A wave meets a barrier of transparency $\Gamma$ in a single-channel lead. Behind it, a lossless cavity returns everything that enters, with phase $\theta$. In the steady state, wave matching gives the intensity of the wave entering the cavity, relative to the incident one:

$$I=\frac{|a|^2}{|c|^2}=\frac{\Gamma}{|1-\rho e^{i\theta}|^2},\qquad \rho=\sqrt{1-\Gamma}.$$

The barrier is yours to choose. The phase is set by the cavity and drifts by up to 30° either side of resonance, $\theta=0$. Since $I$ depends only on $\cos\theta$, the positive half of the range is enough.

**1. You must guarantee the largest possible intensity throughout the drift. Which of the drawn barriers do you install?**

Each barrier's curve falls steadily from resonance, so its guaranteed value is its height at the edge of the drift, on the dotted line. Take the curve that is highest there: the dash-dotted one, $\Gamma=0.64$. The order of the three barriers on that line is the reverse of their order at the left axis. The most closed barrier, best on resonance, even ends up below the black line, where removing the barrier would put more intensity inside.

**2. Another cavity drifts by up to 45°. How closed may its barrier be if it must never do worse than an open entrance?**

The limit is set by the crossing with the black line. Putting $I=1$ gives $1-\rho^2=1+\rho^2-2\rho\cos\theta$, so $\rho=\cos\theta$ and

$$\Gamma_{\min}=\sin^2\theta.$$

Test this on the dashed yellow curve: read the phase at which it meets the black line and square its sine. You should recover the transparency in the legend.

For 45° the rule gives $\Gamma_{\min}=0.50$. This is also the choice with the highest resonance peak that meets the condition, because the peak, $(1+\rho)/(1-\rho)$, grows as the barrier closes. Here it is about 5.8.

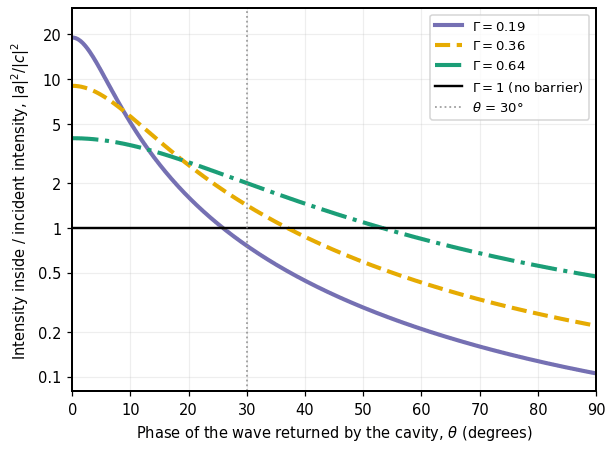

**3. Back to the 30° drift. Could a transparency that is not drawn give a better guarantee than your choice in question 1?**

Hold $\theta$ fixed and maximize $I$ over $\rho$. The condition is $\cos\theta=2\rho/(1+\rho^2)$, or equivalently

$$\sin\theta=\frac{\Gamma}{2-\Gamma},\qquad \Gamma_{\rm best}=\frac{2\sin\theta}{1+\sin\theta},\qquad I_{\rm best}=\frac{1}{\sin\theta}.$$

At 30° the best transparency is $2/3$, and no barrier can guarantee more than a factor of 2. Compare that ceiling with the dash-dotted curve on the dotted line: the possible gain is too small to read from the plot, so there is no reason to replace the barrier.

The right edge of the figure offers a shortcut. At $\theta=90°$ the intensity is also $\Gamma/(2-\Gamma)$. The height at which a curve leaves the plot is therefore the sine of the phase for which that barrier is the best of all possible ones. Read the right-hand end of the dash-dotted curve and take the arcsine: you get about 28°, just short of the dotted line. The same reading for the dashed curve gives a phase between its crossings with the other two barrier curves, in the interval where it is the highest of the three.

**4. Now the purpose changes: a slow detector responds to the intensity averaged over the drift, with all phases within ±30° equally likely. Which barrier do you choose, and what if the intensity must also never fall below that of an open entrance?**

Start with the solid and dash-dotted curves. The solid one is higher only up to their crossing near 13°, less than half of the range. But an average adds intensities, not distances on a logarithmic axis. At resonance the solid curve leads by about 15 units; at 30° it trails by little more than one. Integrating over the drift, with half-width $\Delta$ in radians, gives

$$\bar I=\frac{2}{\Delta}\arctan\!\left[\frac{1+\rho}{1-\rho}\tan\frac{\Delta}{2}\right].$$

For $\Delta=30°$ this is 5.3 for $\Gamma=0.19$ and 3.1 for $\Gamma=0.64$. The choice from question 1 is reversed.

The average keeps rising as the barrier closes, but only towards $\pi/\Delta=6$. The reason is that the average over the full circle of phases equals 1 for every $\Gamma$: a barrier redistributes intensity among the phases, and the most it can do is gather all of it inside the drift range. Going below $\Gamma=0.19$ can therefore gain at most about 14%. In a real cavity even that gain is doubtful, since absorption limits the build-up and eventually makes further closing harmful.

The extra condition rules out the solid curve, which is already below the black line at 30°. Question 2 supplies the limit, $\Gamma=\sin^2 30°=0.25$, and since the average favours closed barriers, the limit itself is the best choice. The two designs then compare as follows:

| Purpose, for a drift of ±30° | $\Gamma$ | Intensity at 30° | Average |
|---|---:|---:|---:|
| Highest guaranteed intensity | 2/3 | 2 | 3 |
| Highest average, never below an open entrance | 1/4 | 1 | 5 |

Transparencies between these two trade one quantity against the other. Above $2/3$ both get worse, so a more open barrier serves neither purpose.